\section*{Electronegativity, hardness and electrophilicity of two model molecules}

\textbf{Problem.} Two model process-gas molecules, a diatomic X and a triatomic Y, have the assumed ionisation energies $I_X=12$~eV and $I_Y=14$~eV and the assumed electron affinities $A_X=1$~eV and $A_Y=0$~eV. All results belong to these models. The energies are vertical: the nuclei, and hence the external potential $v$, stay fixed. With $E(N)$ the lowest energy of $N$ electrons and $N_0$ the electron number of the neutral molecule,
\begin{equation}
I=E(N_0-1)-E(N_0),\qquad A=E(N_0)-E(N_0+1).
\label{eq:IA}
\end{equation}
Thus Y binds no extra electron.

(a) From the parabola through these three energies, find each molecule's electronegativity, hardness, optimal electron uptake and electrophilicity. (b) Find the electron transfer between X and Y at fixed potentials and without interaction energy. (c) Compare with statistical mixtures of integer electron numbers, assuming that the integer energies are convex in $N$.

\medskip
\textbf{Solution.}

\textbf{Student:} Why should a Lagrange multiplier have anything to do with electronegativity?

\textbf{Lecturer:} Minimise the density functional $E_v[n]$ subject to $\int n\,d^3r=N$. The Euler equation is $\delta E_v/\delta n(\mathbf r)=\mu$. If the functional is differentiable and the minimising density varies smoothly with $N$, the chain rule gives
\begin{equation}
\left(\frac{\partial E}{\partial N}\right)_v
=\int\frac{\delta E_v}{\delta n(\mathbf r)}\,\frac{\partial n(\mathbf r)}{\partial N}\,d^3r
=\mu\,\frac{d}{dN}\int n\,d^3r=\mu .
\label{eq:mu}
\end{equation}
The electronegativity $\chi=-\mu$ is therefore the energy released per electron on adding an infinitesimal amount. We define the hardness as $\eta=(\partial^2E/\partial N^2)_v$, without a factor $1/2$. Since $N$ is a pure number, both are energies.

\textbf{Student:} But I have three points and nothing to differentiate.

\textbf{Lecturer:} The parabola is our premise. Put $x=N-N_0$, with $|x|\le1$, and let $\mu$ and $\eta$ now denote the values at $x=0$:
\begin{equation}
\Delta E(x)=E(N_0+x)-E(N_0)=\mu x+\tfrac12\eta x^2 .
\label{eq:par}
\end{equation}
Equation~(\ref{eq:IA}) requires $-\mu+\eta/2=I$ at $x=-1$ and $\mu+\eta/2=-A$ at $x=1$. Subtracting and adding these gives Mulliken's electronegativity and the Parr--Pearson hardness,
\begin{equation}
\chi=-\mu=\frac{I+A}{2},\qquad \eta=I-A .
\label{eq:chi}
\end{equation}

\textbf{Student:} And where does the uptake stop?

\textbf{Lecturer:} Let a reservoir supply electrons at zero energy. For $\eta>0$ the minimum lies where $\mu+\eta x=0$:
\begin{equation}
\Delta N_{\max}=-\frac{\mu}{\eta}=\frac{I+A}{2(I-A)} .
\label{eq:dN}
\end{equation}
For $A\ge0$ it lies within our interval if $I\ge3A$, which both molecules satisfy. The electrophilicity is the stabilisation there:
\begin{equation}
\omega=-\Delta E(\Delta N_{\max})=\frac{\mu^2}{\eta}-\frac{\mu^2}{2\eta}
=\frac{\mu^2}{2\eta}=\frac{(I+A)^2}{8(I-A)} .
\label{eq:omega}
\end{equation}

\textbf{Student:} Then Eq.~(\ref{eq:chi}) gives $\chi_X=6.50$~eV, $\eta_X=11$~eV, $\chi_Y=7$~eV and $\eta_Y=14$~eV. Equations~(\ref{eq:dN}) and~(\ref{eq:omega}) give
\begin{equation}
\Delta N_{\max,X}=\frac{6.50\,\mathrm{eV}}{11\,\mathrm{eV}}=0.591,\qquad
\omega_X=\frac{(6.50\,\mathrm{eV})^2}{2\times 11\,\mathrm{eV}}=1.92\,\mathrm{eV},
\end{equation}
\begin{equation}
\Delta N_{\max,Y}=\frac{7\,\mathrm{eV}}{14\,\mathrm{eV}}=0.500,\qquad
\omega_Y=\frac{(7\,\mathrm{eV})^2}{2\times 14\,\mathrm{eV}}=1.75\,\mathrm{eV}.
\end{equation}
So Y is more electronegative, but X is more electrophilic. They cannot both take electrons from each other!

\textbf{Lecturer:} The electrophilicity refers to the reservoir. In part (b) the donor has to pay for its loss. Move $q$ electrons from X to Y and add the two parabolas:
\begin{equation}
W(q)=\Delta E_X(-q)+\Delta E_Y(q)=-(\chi_Y-\chi_X)q+\tfrac12(\eta_X+\eta_Y)q^2 .
\end{equation}
Setting $dW/dq=0$ gives
\begin{equation}
q_*=\frac{\chi_Y-\chi_X}{\eta_X+\eta_Y}
=\frac{0.500\,\mathrm{eV}}{25\,\mathrm{eV}}=0.0200,
\end{equation}
\begin{equation}
W(q_*)=-\frac{(\chi_Y-\chi_X)^2}{2(\eta_X+\eta_Y)}=-5\,\mathrm{meV}.
\end{equation}
Electrons move to the more electronegative Y until the slopes agree: $\mu_X-\eta_Xq_*=\mu_Y+\eta_Yq_*=-6.72$~eV.

\textbf{Student:} I still object. Y binds no extra electron, yet it gains 1.75~eV by taking half of one?

\textbf{Lecturer:} Part (c) answers that. Realise a fractional $N$ as the mean electron number of a mixture. By convexity, the lowest mixture combines the two neighbouring integers, here with weights $1-|x|$ for the neutral molecule and $|x|$ for the ion. Its energy is linear in the weights:
\begin{equation}
\Delta E_{\mathrm{mix}}(x)=
\begin{cases}
-Ix, & -1\le x\le0,\\
-Ax, & 0\le x\le1.
\end{cases}
\end{equation}
Subtracting this from Eq.~(\ref{eq:par}) and using Eq.~(\ref{eq:chi}) leaves
\begin{equation}
\Delta E(x)-\Delta E_{\mathrm{mix}}(x)=-\tfrac12\eta\,|x|\,(1-|x|).
\end{equation}
The parabola sags below the straight segments. For Y at $x=1/2$ the sag is $\eta_Y/8=1.75$~eV, which is the whole of $\omega_Y$.

Each parabola meets its straight segments only at the integers, as the plot of $\Delta E$ and $\Delta E_{\mathrm{mix}}$ against $x$ shows for the assumed $I$ and $A$ of X and Y. For $x>0$ the mixture energy of Y stays at zero, while its parabola dips to $-\omega_Y=-1.75$~eV at $\Delta N_{\max,Y}$. At $x=0$ the parabolas are smooth, but the segments join in a kink.

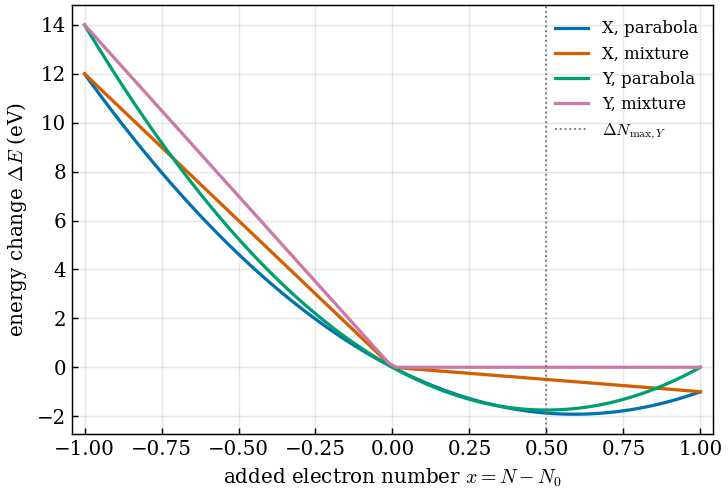

\textbf{Student:} Then for mixtures the derivative in Eq.~(\ref{eq:mu}) does not exist at $N_0$.

\textbf{Lecturer:} Correct: the slope is $-I$ on the left and $-A$ on the right. The parabola's $\mu$ is the mean of these slopes, and its $\eta$ is their jump. With mixtures, transfer from X to Y costs $I_X-A_Y=12$~eV per electron, and the reverse costs $I_Y-A_X=13$~eV per electron. Both costs are positive, so the non-interacting molecules stay neutral. The fractional uptakes and stabilisations in (a) and (b) follow from the premise of a parabolic $E(N)$ at fixed $v$.